Replicating a port-limited register file: 3 reads, 2 writes

PROBLEM

A model register file stores 64 words of 32 bits. In each cycle it must serve R = 3 reads and W = 2 writes. It may be built as k copies of the storage array.

Premises
– All copies start with equal contents, and every write goes to all copies in the same cycle. Each copy therefore carries all W write ports, and a read may be served by any copy.
– The R read ports are divided among the copies. Copy i carries rᵢ of them, with r₁ + … + r_k = R.
– Each port, read or write, has one word line and one bit line per cell. The word line adds one track pitch p to the cell height, the bit line one pitch p to the cell width.
– Without ports the cell is a square of side s₀. The ratio h = s₀/p is its side in tracks.
– Area means cell area. Decoders, sense amplifiers, drivers and the gaps between copies are left out.

Data
– track pitch p = 100 nm
– assumed base side s₀ = 400 nm

Find
(a) the total area per stored bit for any division of the read ports;
(b) its minimum when k is treated as continuous and the reads are shared equally;
(c) the best whole number of copies for the data;
(d) the areas of the competing designs;
(e) whether the choice depends on the assumed s₀;
(f) the write bit-line length that each design must drive;
(g) the largest R for which one copy stays best, with W, p and s₀ unchanged, and the best design for one read port more.

SOLUTION

(a) Area per stored bit

A cell of copy i has W + rᵢ ports. Its width and height are both

sᵢ = s₀ + p(W + rᵢ) = p(h + W + rᵢ).

Put a = h + W. This is the part of the side, in tracks, that every copy repeats. For the data:

h = 400 nm / 100 nm = 4
a = h + W = 6

One stored bit occupies one cell in each copy, so its total area is

A = p² Σ(a + rᵢ)² = p²(k a² + 2aR + Σrᵢ²).

Reading the three terms:
– k a² p²: base and write part, paid once per copy.
– 2aR p²: read tracks crossing the base and write part. It depends on the total R, not on the division.
– p² Σrᵢ²: read word lines crossing read bit lines. Dividing the reads reduces this term.

Replication trades the first term against the third.

To bound the third term, write each rᵢ as the mean R/k plus a deviation. The deviations sum to zero, hence

Σrᵢ² = R²/k + Σ(rᵢ − R/k)² ≥ R²/k.

Therefore A ≥ F(k), where

F(k) = p²(k a² + 2aR + R²/k) = k p²(a + R/k)².

Equality holds when every copy has R/k read ports. For k = 1 this is met, so A₁ = F(1).

(b) Continuous minimum

Differentiate at fixed a, R and p:

dF/dk = p²(a² − R²/k²)
d²F/dk² = 2p²R²/k³ > 0 for k > 0.

The slope vanishes at

k₀ = R/a = R/(h + W),

and the positive second derivative makes this the minimum over k > 0. Its value follows from completing the square:

F(k) = p²[4aR + (a√k − R/√k)²].

The square vanishes at k₀, so

F(k₀) = 4aR p² = 4R(h + W) p².

For the data:

k₀ = 3/6 = 0.500
F(k₀) = 4 × 6 × 3 × (100 nm)² = 0.720 µm²

Here k₀ < 1. A file needs at least one copy, so this area is a lower bound that no design in the model reaches.

(c) Best whole number of copies

Compare F(k) with the single copy:

F(k) − F(1) = p²[(k − 1)a² + R²/k − R²]
= p²(k − 1)(a² − R²/k).

For k ≥ 2, R²/k ≤ R²/2. The last bracket is then positive whenever

R < √2 a.

Under this condition every design with two or more copies obeys A ≥ F(k) > F(1) = A₁. The bound on Σrᵢ² covers unequal divisions, so they are excluded too.

For the data √2 a = 8.49, which exceeds R = 3. One copy is best.

(d) Areas of the competing designs

A copy without read ports adds a²p² and serves no read, so it can be removed. This leaves k = 1, 2 or 3, with divisions 3, 2 + 1 and 1 + 1 + 1.

One copy, three reads:
s = 400 nm + (2 + 3) × 100 nm = 900 nm
A₁ = (900 nm)² = 0.810 µm²

Two copies, two reads and one read:
s₁ = 400 nm + (2 + 2) × 100 nm = 800 nm
s₂ = 400 nm + (2 + 1) × 100 nm = 700 nm
A₂ = (800 nm)² + (700 nm)² = 1.13 µm²

Three copies, one read each:
s₁ = s₂ = s₃ = 700 nm
A₃ = 3 × (700 nm)² = 1.47 µm²

The file stores 64 × 32 bits. Multiplying by this count gives the total cell area:

k = 1: 1660 µm²
k = 2: 2310 µm²
k = 3: 3010 µm²

Relative to one copy, two copies take 1.40 times the area and three copies 1.81 times.

Account of the step from one copy to two:
– added base and write part: a²p² = 0.360 µm²
– saved read crossings: (3² − 2² − 1²)p² = 4p² = 0.0400 µm²
– net increase: 0.320 µm² per bit

The second copy costs more than it saves.

Part (d) gives the areas of the three whole-number designs, plotted here with the continuous F(k) of part (b) for R = 3, W = 2, p = 100 nm and s₀ = 400 nm. The curve has its minimum at k₀ = 0.500, to the left of the first possible design, and rises from there on. The single copy is therefore the lowest of the three points.

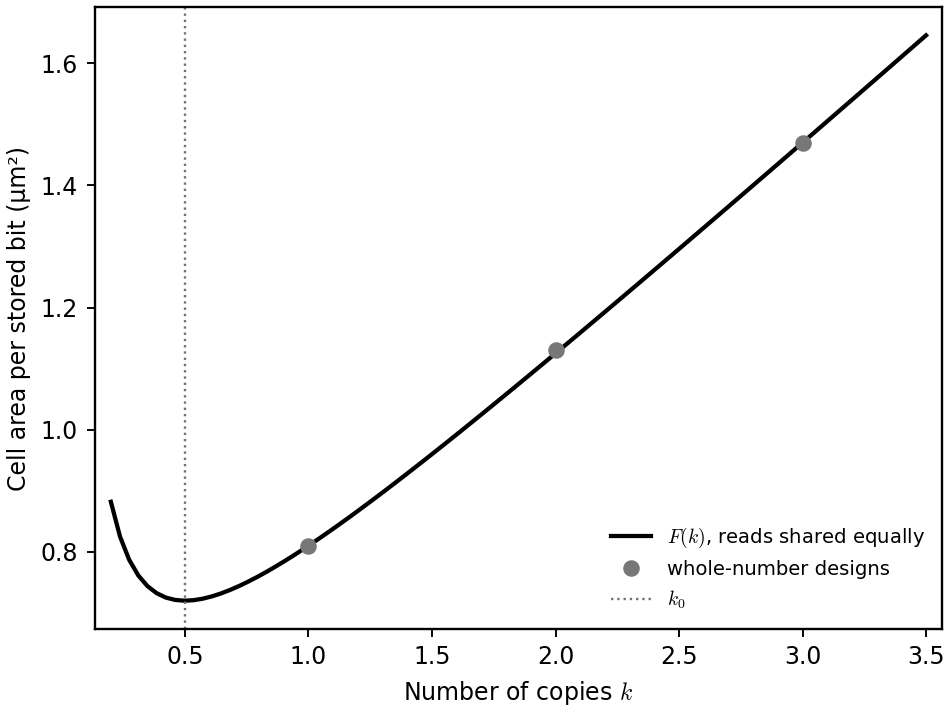

(e) Dependence on the assumed base side

Keep R = 3 and W = 2, but leave h free. With a = h + 2:

A₂ − A₁ = p²(a² − 4) = p²(h² + 4h)
A₃ − A₁ = p²(2a² − 6) = 2p²(h² + 4h + 1)

Both differences are positive for every h > 0. Within the premises, one copy is best for any positive base side and any pitch. The assumed s₀ sets the size of the penalty, not the choice.

At h = 0 the first difference vanishes: the two write tracks alone then make the second copy cost exactly what it saves.

(f) Write bit-line length

Bit lines run along the cell height, through all N = 64 rows. A write must drive its bit line in every copy. Per write port and bit position the total length is

L_k = N Σsᵢ = N p Σ(a + rᵢ) = N p(k a + R).

For the data:

L₁ = 64 × 900 nm = 57.6 µm
L₂ = 64 × (800 nm + 700 nm) = 96 µm
L₃ = 64 × 3 × 700 nm = 134 µm

Each further copy adds N p a = 38.4 µm. The total does not depend on how the reads are divided. The single copy thus has both the least area and the least write bit-line length.

(g) When a second copy pays

Keep a = 6 and raise R. By part (c), one copy is best for every whole R below √2 a = 8.49, that is, up to R = 8.

Now test R = 9. For two copies,

r₁² + r₂² = R²/2 + (r₁ − r₂)²/2.

With odd R the smallest possible difference between r₁ and r₂ is 1, so the best division is 5 + 4. The areas per bit are

one copy: p²(a + 9)² = 2.25 µm²
two copies: p²[(a + 5)² + (a + 4)²] = 2.21 µm²

Two copies are smaller. The saved crossings are 2r₁r₂p² = 2 × 5 × 4 × p² = 0.400 µm², against an added base and write part of 0.360 µm².

Three or more copies must also be checked. The continuous optimum is now k₀ = 9/6 = 1.50. F(k) rises for k > k₀, so every design with k ≥ 3 has at least the area

F(3) = 3p²(a + 3)² = 2.43 µm².

This exceeds the two-copy area. Two copies are therefore best at R = 9.

RESULT

– Continuous optimum: k₀ = R/(h + W), with area 4R(h + W)p² per bit.
– For R = 3, W = 2: k₀ = 0.500, and the best design is one copy with 0.810 µm² per bit.
– With the same base side, pitch and write ports, one copy remains best up to R = 8; at R = 9 two copies with 5 and 4 read ports are best.